\section*{Peak temperature of hydrogen release from a hydrophobic bond}

\subsection*{Premises and notation}

I consider two hydrogen-terminated silicon faces joined in a hydrophobic bond and heated at a constant rate. I want the temperature at which the interface releases hydrogen fastest. The same derivation serves for deuterium, with its own prefactor. I write $N(t)$ for the number of Si--H (or Si--D) bonds per unit area of the interface, with both faces counted together, and I use the following premises.

\begin{enumerate}
\item Bond loss is first order in $N$, with the rate constant
\begin{equation}
\kappa(T)=\nu\,\exp\!\left(-\frac{E}{k_B T}\right).
\end{equation}
The barrier $E>0$ is an energy per bond, and $\nu>0$ is a frequency. Both are independent of temperature and of $N$.
\item Lost hydrogen does not return to the silicon bonds, and it leaves the interface without delay. The release rate therefore equals the rate of bond loss.
\item The interface has one uniform temperature, which follows the linear ramp
\begin{equation}
T(t)=T_0+bt,\qquad b=\frac{dT}{dt}>0,\qquad T_0>0.
\end{equation}
\item The initial density $N(0)=N_0$ is positive.
\end{enumerate}

Temperatures are absolute. I count the release rate $J$ in atoms per unit area and time:
\begin{equation}
J=-\frac{dN}{dt}=\kappa(T)\,N .
\end{equation}
If the atoms leave as diatomic molecules, the molecular rate is $J/2$. A constant factor does not move a maximum, so the peak temperature is the same in either count.

\subsection*{From time to temperature}

Since $b$ is constant and positive, $T$ increases strictly with $t$, and I can use it as the independent variable. The chain rule gives $dN/dt=b\,dN/dT$, hence
\begin{equation}
\frac{dN}{dT}=-\frac{\kappa(T)}{b}\,N .
\end{equation}
I separate the variables and integrate from $T_0$, where $N=N_0$:
\begin{equation}
N(T)=N_0\exp\!\left[-\frac1b\int_{T_0}^{T}\kappa(T')\,dT'\right].
\end{equation}
The exponential is positive, so $N(T)>0$ at every finite temperature of the ramp. The release rate is then
\begin{equation}
J(T)=N_0\,\nu\,\exp\!\left[-\frac{E}{k_BT}-\frac1b\int_{T_0}^{T}\kappa(T')\,dT'\right].
\end{equation}
Here $N_0$ stands as a prefactor, and the remaining factor does not contain it. Two samples that differ in $N_0$ alone have release curves of different height and identical shape.

\subsection*{The stationary point}

Because $J>0$, I can take its logarithm, whose maximum lies at the same temperature:
\begin{equation}
\ln J=\ln N_0+\ln\nu-\frac{E}{k_BT}-\frac1b\int_{T_0}^{T}\kappa(T')\,dT'.
\end{equation}
Here the logarithms are those of the numerical values in fixed units. The first two terms are constants. The third has the derivative $+E/(k_BT^2)$, and the integral is differentiated at its upper limit. This gives
\begin{equation}
\frac{d\ln J}{dT}=\frac{E}{k_BT^2}-\frac{\nu}{b}\exp\!\left(-\frac{E}{k_BT}\right)\equiv g(T).
\end{equation}
The two terms have separate meanings. The first is the relative growth of the rate constant per kelvin. The second is the relative loss of remaining bonds per kelvin. At the peak they balance:
\begin{equation}
\boxed{\;\frac{E}{k_BT_p^2}=\frac{\nu}{b}\exp\!\left(-\frac{E}{k_BT_p}\right)\;}
\end{equation}

I still have to show that this condition has one solution and that the solution is a maximum. For $T>0$ the first term of $g$ decreases strictly with $T$. The exponential in the second term increases strictly, so its negative decreases. Therefore $g$ decreases strictly. Its limits are
\begin{equation}
\lim_{T\to0^+}g(T)=+\infty,\qquad \lim_{T\to\infty}g(T)=-\frac{\nu}{b}<0 .
\end{equation}
Since $g$ is continuous, it has exactly one zero $T_p$. It is positive below $T_p$ and negative above, so $J$ rises up to $T_p$ and falls afterwards.

The ramp passes through this maximum if it starts below $T_p$ and ends above it. If instead $T_0\ge T_p$, then $g<0$ after the start, and the largest release rate is the initial one. Under the condition $T_0<T_p$, neither $N_0$ nor $T_0$ enters the peak temperature.

\subsection*{Solving for the peak temperature}

I introduce the reduced barrier
\begin{equation}
x=\frac{E}{k_BT},\qquad x_p=\frac{E}{k_BT_p}.
\end{equation}
From $T_p=E/(k_Bx_p)$ the left side of the peak condition becomes $k_Bx_p^2/E$. Multiplying by $(E/k_B)\exp(x_p)$ gives
\begin{equation}
x_p^2e^{x_p}=\Lambda,\qquad \Lambda=\frac{\nu E}{b\,k_B}.
\end{equation}
The quantity $\Lambda$ is dimensionless and positive. Since $x_p>0$, I take the positive square root and divide by 2:
\begin{equation}
\frac{x_p}{2}\,e^{x_p/2}=\frac{\sqrt\Lambda}{2}.
\end{equation}
For $z>0$, let $W_0(z)$ denote the positive number $w$ that satisfies $we^w=z$, which is the principal branch of the Lambert function. Then
\begin{equation}
x_p=2W_0\!\left(\frac{\sqrt\Lambda}{2}\right),
\end{equation}
and the peak temperature is
\begin{equation}
T_p=\frac{E}{2k_B\,W_0\!\left(\dfrac12\sqrt{\dfrac{\nu E}{b k_B}}\right)} .
\end{equation}

The inverse problem also closes. If $T_p$, $\nu$ and $b$ are known, I write the peak condition as $x_p/T_p=(\nu/b)e^{-x_p}$ and multiply by $T_pe^{x_p}$:
\begin{equation}
x_pe^{x_p}=\frac{\nu T_p}{b}
\quad\Longrightarrow\quad
E=k_BT_p\,W_0\!\left(\frac{\nu T_p}{b}\right).
\end{equation}
This extracts the barrier from one peak temperature once the prefactor is specified.

\subsection*{Changing the prefactor, ramp or barrier}

To compare isotopes I need the response of $T_p$ to $\nu$. The logarithm of $x_p^2e^{x_p}=\Lambda$ is
\begin{equation}
x_p+2\ln x_p=\ln\Lambda .
\end{equation}
Differentiation gives
\begin{equation}
\left(1+\frac{2}{x_p}\right)dx_p=d\ln\Lambda,
\qquad
d\ln x_p=\frac{d\ln\Lambda}{x_p+2}.
\end{equation}
At fixed $E$ the peak temperature is proportional to $1/x_p$, so $d\ln T_p=-d\ln x_p$. The prefactor enters $\Lambda$ in the numerator and the ramp rate in the denominator. Hence
\begin{equation}
\frac{\partial T_p}{\partial\ln\nu}=-\frac{T_p}{x_p+2},
\qquad
\frac{\partial T_p}{\partial\ln b}=+\frac{T_p}{x_p+2}.
\end{equation}
A smaller prefactor or a faster ramp raises the peak temperature. If $\nu$ and $b$ change by the same factor, $T_p$ stays where it is.

For a change of barrier at fixed $\nu$ and $b$, both the explicit $E$ in $T_p=E/(k_Bx_p)$ and the $E$ in $\Lambda$ contribute:
\begin{equation}
\frac{\partial\ln T_p}{\partial\ln E}=1-\frac{1}{x_p+2}=\frac{x_p+1}{x_p+2}.
\end{equation}
The result is positive, so a higher barrier raises the peak temperature.

Now I take hydrogen and deuterium with the same $E$ and $b$ but with $\nu_D<\nu_H$, and I define
\begin{equation}
\delta=\ln\frac{\nu_H}{\nu_D}>0 .
\end{equation}
With $u=\ln\Lambda$, the derivative $dT_p/du=-T_p/(x_p+2)$ integrates to
\begin{equation}
T_{p,D}-T_{p,H}=\int_{u_D}^{u_H}\frac{T_p(u)}{x_p(u)+2}\,du,
\qquad u_H-u_D=\delta .
\end{equation}
As $u$ increases, $x_p$ increases and $T_p$ decreases, so the integrand decreases. Its value at $u_H$ is the smallest on the interval, and its value at $u_D$ is the largest. This encloses the isotope shift without replacing it by a differential:
\begin{equation}
\frac{T_{p,H}\,\delta}{x_{p,H}+2}
<T_{p,D}-T_{p,H}<
\frac{T_{p,D}\,\delta}{x_{p,D}+2}.
\end{equation}

\subsection*{Bonds left at the peak}

The peak position does not tell me how much hydrogen remains in the interface. For that I need the integral of the rate constant. With $T'=T/s$ and $dT'=-T\,ds/s^2$ I obtain
\begin{equation}
\int_0^T e^{-E/(k_BT')}\,dT'
=T\int_1^\infty\frac{e^{-xs}}{s^2}\,ds
=T\,E_2(x),
\end{equation}
where $x=E/(k_BT)$ and the second equality defines the exponential integral $E_2$. With $x_0=E/(k_BT_0)$, the remaining fraction $f_p=N(T_p)/N_0$ is
\begin{equation}
f_p=\exp\!\left[-\frac{\nu T_p}{b}E_2(x_p)+\frac{\nu T_0}{b}E_2(x_0)\right].
\end{equation}
The peak condition supplies $\nu T_p/b=x_pe^{x_p}$, and therefore
\begin{equation}
f_p=\exp\!\left[-x_pe^{x_p}E_2(x_p)+\frac{\nu T_0}{b}E_2(x_0)\right].
\end{equation}

A bound follows from the definition of $E_2$. For $s>1$ the factor $1/s^2$ is smaller than 1, so
\begin{equation}
E_2(x_p)<\int_1^\infty e^{-x_ps}\,ds=\frac{e^{-x_p}}{x_p}.
\end{equation}
Thus $x_pe^{x_p}E_2(x_p)<1$. The term from the start of the ramp is positive and raises $f_p$ further. Hence
\begin{equation}
f_p>\frac1e .
\end{equation}
More than the fraction $1/e$ of the initial bonds is still present when the release rate peaks. Reaching the peak is therefore not the same as emptying the interface.

The height of the peak follows from $J=\kappa N$ and the peak condition in the form $\kappa(T_p)=bx_p/T_p$:
\begin{equation}
J_p=N_0\,f_p\,\frac{b\,x_p}{T_p}.
\end{equation}
The fraction $f_p$ does not contain $N_0$. The initial coverage therefore scales the height of the peak in proportion and leaves its temperature unchanged.

\subsection*{Where first order enters}

I check the role of the first premise by replacing it with a second-order law, $dN/dt=-\kappa_2(T)N^2$. Here $\kappa_2=\nu_2e^{-E/(k_BT)}$, and $\nu_2$ has the dimension of area per time. Along the same ramp, separation of variables gives
\begin{equation}
N(T)=\frac{N_0}{1+N_0G(T)},\qquad
G(T)=\frac1b\int_{T_0}^T\kappa_2(T')\,dT' .
\end{equation}
The release rate is now $J=\kappa_2N^2$. Using $dN/dT=-\kappa_2N^2/b$, I find
\begin{equation}
\frac{d\ln J}{dT}
=\frac{E}{k_BT^2}-\frac{2\kappa_2(T)}{b}\,\frac{N_0}{1+N_0G(T)} .
\end{equation}
At fixed $T$, the derivative of $N_0/(1+N_0G)$ with respect to $N_0$ is $1/(1+N_0G)^2$, which is positive. The right side therefore changes with $N_0$, and one temperature cannot be stationary for two different initial densities. In the first-order law the relative loss $\kappa/b$ contains no density, and this is the step that makes $T_p$ independent of coverage.

\subsection*{Numerical illustration: a deuterium-terminated interface}

I apply the result to a model of deuterium-terminated silicon. The barrier is an assumed 2.5 eV for both isotopes. The assumed prefactors are 10¹⁵ s$^{-1}$ for hydrogen and 7 × 10¹⁴ s$^{-1}$ for deuterium. The assumed initial deuterium density is 10¹⁵ cm$^{-2}$. The ramp runs from 300 K to 900 K at 0.2 K/s.

For deuterium, $\Lambda$ is 1.02 × 10²⁰, and the Lambert formula gives $x_p$ equal to 38.75. The peak temperature is
\[
T_{p,D}=\frac{E}{k_Bx_{p,D}},
\]
which evaluates to 748.6 K. As a check, the two sides of the peak condition are 0.05176 K$^{-1}$ and 0.05176 K$^{-1}$.

The same calculation for hydrogen gives 742.1 K. The deuterium peak lies higher by 6.50 K, between the bounds of 6.44 K and 6.55 K from the isotope inequality. Both peaks lie inside the ramp.

At the deuterium peak the remaining fraction is 0.386, and the release rate is 4.00 × 10¹² atoms cm$^{-2}$ s$^{-1}$. Halving the initial density halves this rate, while the peak stays at 748.6 K. These temperatures and rates belong to the model with the assumed barrier, prefactors and initial density.

Both release curves peak at the same temperature, marked by the vertical line, although one is only half as high as the other. They show the deuterium release rate $J(T)$ for initial densities of 10¹⁵ cm$^{-2}$ and half that value. The barrier of 2.5 eV, the prefactor of 7 × 10¹⁴ s$^{-1}$ and the ramp of 0.2 K/s from 300 K are held fixed.

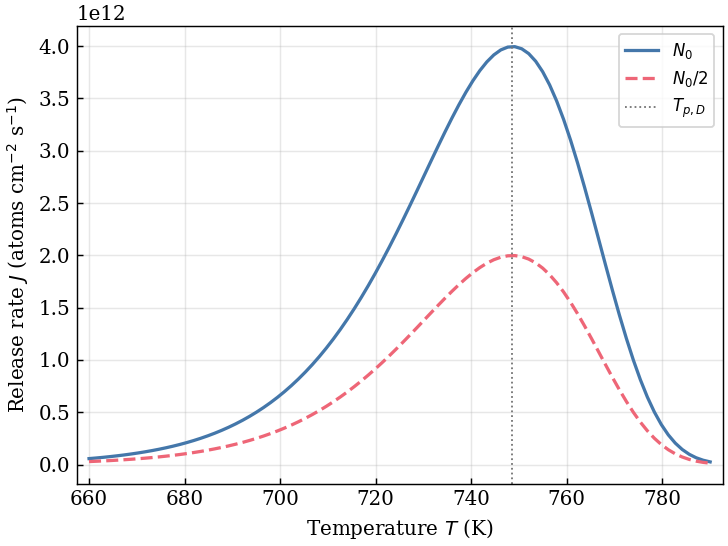

